# Solution key: first-order intensity asymmetry of two overlaid gratings

## Question

Two gratings of equal pitch $P$ lie one above the other, separated by a polysilicon film. The upper grating is displaced by the overlay $\mathrm{OV}$ along $+x$ relative to the lower one. Light arrives at normal incidence, and the reflected orders $+1$ and $-1$ are measured.

(a) Find the amplitudes of the two orders in the single-scattering model.
(b) Derive the intensity difference $I_{+1}-I_{-1}$.
(c) Show how the overlay follows from it, and check the result by symmetry.
(d) Relate the relative phase to the film thickness.
(e) Evaluate the result for a near-infrared reading through a model polysilicon film.

## Premises and conventions

1. The lines run along $y$, and $z$ points up into the air. All media are linear, isotropic and non-magnetic, and the structure is uniform along $y$.
2. The incident plane wave has vacuum wavelength $\lambda$ and its electric field along $y$. The time factor is $e^{-i\omega t}$. Write $k_0=2\pi/\lambda$ and $G=2\pi/P$.
3. Order $m$ carries the lateral factor $e^{imGx}$, so order $+1$ travels towards $+x$. The condition $P>\lambda$ makes the orders $\pm1$ propagate in air.
4. Each grating is mirror-symmetric about the centre of its lines at every depth. The centre of a lower line is at $x=0$, and that of an upper line is at $x=\mathrm{OV}$.
5. The relative permittivity is
$$\varepsilon(x,z)=\bar\varepsilon(z)+\Delta_t(x-\mathrm{OV},z)+\Delta_b(x,z).$$
Here $\bar\varepsilon(z)$ is the lateral average, and $\Delta_t$ and $\Delta_b$ are the modulations of the top and bottom gratings. Both have zero lateral average.
6. Single scattering means that the diffracted field is kept to first order in $\Delta_t$ and $\Delta_b$. The equation for this field, with outgoing or decaying waves on both sides of the stack, is assumed to have a unique solution.

## (a) Amplitudes of the two orders

**Step 1: the first-order equation.** Under premises 1 and 2, Maxwell's equations reduce to one equation for $E=E_y$:
$$\left(\partial_x^2+\partial_z^2+k_0^2\,\varepsilon\right)E=0 .$$
Put $E=E_0+E_1$, where $E_0$ is the field in the averaged stack $\bar\varepsilon(z)$ and $E_1$ is of first order in the modulations. Incidence is normal and the averaged stack is laterally uniform, so $E_0$ depends on $z$ alone. Collecting the first-order terms gives
$$\left(\partial_x^2+\partial_z^2+k_0^2\bar\varepsilon(z)\right)E_1=-k_0^2\left[\Delta_t(x-\mathrm{OV},z)+\Delta_b(x,z)\right]E_0(z).$$

**Step 2: Fourier coefficients.** Define
$$\tau_m(z)=\frac1P\int_0^P\Delta_t(x,z)\,e^{-imGx}\,dx,\qquad
\sigma_m(z)=\frac1P\int_0^P\Delta_b(x,z)\,e^{-imGx}\,dx .$$
The integrands are periodic, so any interval of length $P$ may be used. Replacing $x$ by $-x$ and using mirror symmetry gives
$$\tau_{-m}=\tau_m,\qquad \sigma_{-m}=\sigma_m .$$
This needs no assumption that the permittivity is real. For the displaced upper grating, the substitution $x'=x-\mathrm{OV}$ gives
$$\frac1P\int_0^P\Delta_t(x-\mathrm{OV},z)\,e^{-imGx}\,dx=e^{-imG\,\mathrm{OV}}\,\tau_m(z).$$

**Step 3: separation into orders.** Write $E_1=\sum_m u_m(z)e^{imGx}$. Since $\partial_x^2e^{imGx}=-m^2G^2e^{imGx}$, each order obeys
$$u_m''+\left(k_0^2\bar\varepsilon-m^2G^2\right)u_m=-k_0^2\left[e^{-imG\,\mathrm{OV}}\tau_m+\sigma_m\right]E_0 .$$
The operator on the left contains $m^2$, so it is the same for $m=+1$ and $m=-1$. The boundary conditions are also the same. The equation is linear, and its solution is therefore the sum of the responses to the two source terms.

Let $T$ be the amplitude in air produced by the source with $\tau_1$ alone, and $B$ that produced by $\sigma_1$ alone. With
$$\varphi=G\,\mathrm{OV}=\frac{2\pi\,\mathrm{OV}}{P},$$
the outgoing amplitudes are
$$A_{\pm1}=T\,e^{\mp i\varphi}+B .$$
Reflections at the planar interfaces of the averaged stack are contained in $T$ and $B$.

## (b) Intensity difference

**Step 4: from amplitude to intensity.** Let $I_{\pm1}$ be the power flow along $z$ in each order, divided by that of the incident wave. For this polarisation,
$$I_{\pm1}=\frac{q}{k_0}\,\frac{|A_{\pm1}|^2}{|E_{\rm inc}|^2},\qquad q=\sqrt{k_0^2-G^2}.$$
The prefactor is common to both orders. Absorb its square root into the moduli by defining
$$a=\sqrt{\frac{q}{k_0}}\,\frac{|T|}{|E_{\rm inc}|},\qquad b=\sqrt{\frac{q}{k_0}}\,\frac{|B|}{|E_{\rm inc}|},\qquad \beta=\arg B-\arg T .$$
Thus $\beta$ is the phase of the bottom amplitude minus that of the top amplitude at $\mathrm{OV}=0$.

**Step 5: interference.** A common phase factor does not affect the modulus, so
$$I_{\pm1}=\left|a\,e^{\mp i\varphi}+b\,e^{i\beta}\right|^2 .$$
The two terms differ in phase by $\beta\pm\varphi$. Expanding the square gives
$$I_{\pm1}=a^2+b^2+2ab\cos(\beta\pm\varphi).$$

**Step 6: subtraction.** The terms $a^2+b^2$ cancel. With $\cos(\beta+\varphi)-\cos(\beta-\varphi)=-2\sin\beta\sin\varphi$,
$$\boxed{\,I_{+1}-I_{-1}=-4ab\,\sin\beta\,\sin\!\left(\frac{2\pi\,\mathrm{OV}}{P}\right)}$$

The sign belongs to the stated conventions. It reverses if the labels of the orders are exchanged, if $\beta$ is defined as top minus bottom, or if $\mathrm{OV}$ is defined as the displacement of the bottom grating relative to the top one.

## (c) Reading the overlay, and symmetry checks

Write $\Delta I=I_{+1}-I_{-1}$. If $a$, $b$ and $\beta$ are known, $ab\sin\beta\neq0$ and $|\mathrm{OV}|\le P/4$, the sine can be inverted uniquely:
$$\mathrm{OV}=\frac{P}{2\pi}\arcsin\!\left(\frac{-\Delta I}{4ab\sin\beta}\right).$$
The slope at zero overlay is
$$S=\left.\frac{d\,\Delta I}{d\,\mathrm{OV}}\right|_{0}=-\frac{8\pi ab\sin\beta}{P}.$$

The sum of the two intensities is
$$I_{+1}+I_{-1}=2\left(a^2+b^2+2ab\cos\beta\cos\varphi\right).$$
When this sum is non-zero, the normalised asymmetry is
$$\frac{I_{+1}-I_{-1}}{I_{+1}+I_{-1}}=\frac{-2ab\sin\beta\sin\varphi}{a^2+b^2+2ab\cos\beta\cos\varphi}.$$

Three checks follow from the boxed result.

- **Aligned gratings.** At $\mathrm{OV}=0$ the whole structure is symmetric about $x=0$. The two orders must be equal, and $\sin\varphi=0$ gives this.
- **Half-pitch displacement.** At $\mathrm{OV}=P/2$ periodicity again makes the upper grating symmetric about $x=0$. The difference vanishes because $\sin\pi=0$.
- **One grating alone.** If $a=0$ or $b=0$, there is no interference term and the difference vanishes.

The difference also vanishes when $\beta$ is an integer multiple of $\pi$, whatever the overlay. A zero reading therefore proves alignment modulo $P/2$ under the further condition $ab\sin\beta\neq0$.

## (d) Relative phase through the film

For this part, add three premises. The film is homogeneous, with thickness $d$ and real refractive index $n$. The gratings are thin and lie at its upper and lower faces. Of the paths to the lower grating and back, the direct one is kept.

On the way down, light at normal incidence gains the phase $nk_0d$. After diffraction at the lower grating, the lateral wave number is $\pm G$. The wave equation in the film requires
$$G^2+q_f^2=n^2k_0^2,\qquad q_f=\sqrt{n^2k_0^2-G^2},$$
so the return adds $q_fd$ for either order. Let $\beta_0$ collect the remaining phase difference from the two scattering events and the passage through the upper face. Then
$$\beta=\beta_0+\left(nk_0+q_f\right)d .$$

If $d$ changes while $a$, $b$ and $\beta_0$ stay fixed, $\sin\beta$ changes sign for every thickness increment
$$\Lambda=\frac{\pi}{nk_0+q_f}.$$
The same overlay then gives an intensity difference of equal size and opposite sign.

## (e) Numerical illustration: near-infrared reading through polysilicon

The wavelength is 1100 nm, the pitch 1500 nm, the thickness of the model polysilicon film 400 nm and the overlay 4 nm. The model uses an assumed real index $n=$ 3.6, an assumed phase offset $\beta_0=$ 0.3 rad, and assumed amplitude moduli $a=$ 0.05 and $b=$ 0.03. These moduli refer to the light leaving the stack. The pitch exceeds the wavelength, so both first orders propagate in air.

**Phase.** The wave numbers are $nk_0=$ 20.56 µm⁻¹ and $q_f=$ 20.13 µm⁻¹. They give $\beta=$ 16.58 rad, which is equivalent to 4.012 rad after removal of whole turns. Hence $\sin\beta=$ −0.764. The displacement phase is $\varphi=$ 0.0168 rad.

**Intensities.** Substitution into the formulas of parts (b) and (c) gives:

| Quantity | Value |
|---|---|
| $I_{+1}$ | 0.0015044 |
| $I_{-1}$ | 0.0014276 |
| $I_{+1}-I_{-1}$ | 7.68 × 10⁻⁵ |
| Normalised asymmetry | 0.0262 |
| Slope $S$ at zero overlay | 1.92 × 10⁻⁵ nm⁻¹ |

The difference is positive for this positive overlay because $\sin\beta$ is negative. Inserting it into the inversion formula returns $\mathrm{OV}=$ 4 nm.

**Film thickness.** The sign-reversal increment is $\Lambda=$ 77.2 nm. With the other model parameters fixed, a film thicker by this amount would give $I_{+1}-I_{-1}=$ −7.68 × 10⁻⁵ for the same overlay. The sign of the overlay can therefore be read from the intensity difference once the sign of $\sin\beta$ is known.

The film thickness $d$ is varied in the figure, which shows $I_{+1}-I_{-1}$ for overlays of 4 nm and −4 nm, with $\lambda=$ 1100 nm, $P=$ 1500 nm, $n=$ 3.6, $\beta_0=$ 0.3 rad, $a=$ 0.05 and $b=$ 0.03 held fixed. The two curves are mirror images, and each changes sign when the film grows by $\Lambda$. Where they cross, $\sin\beta=0$ and the reading vanishes for both overlays.

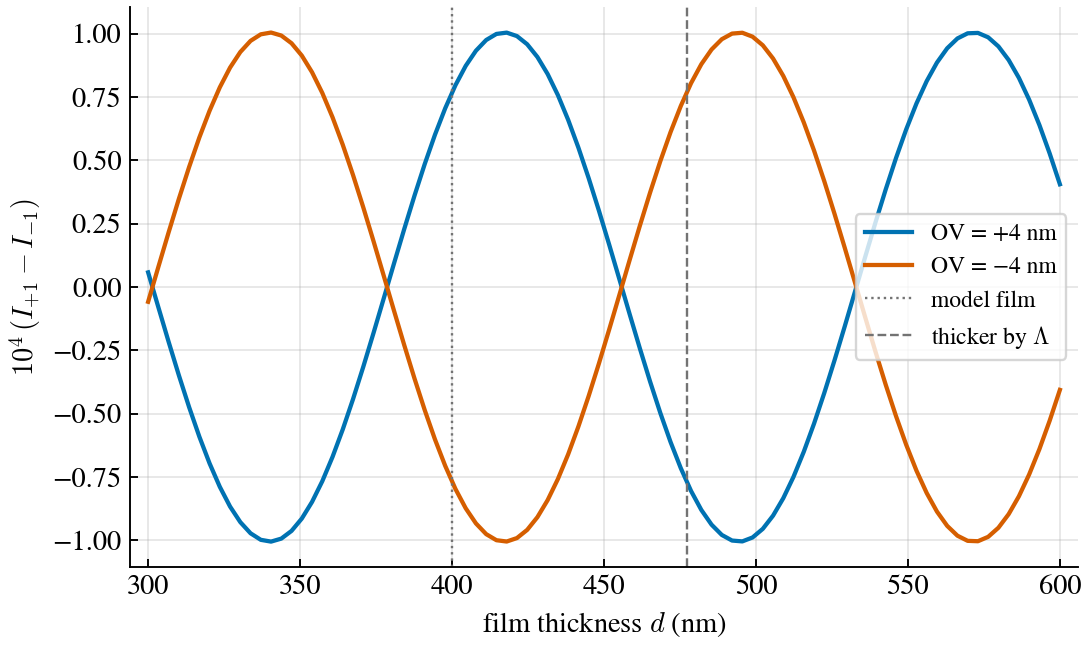

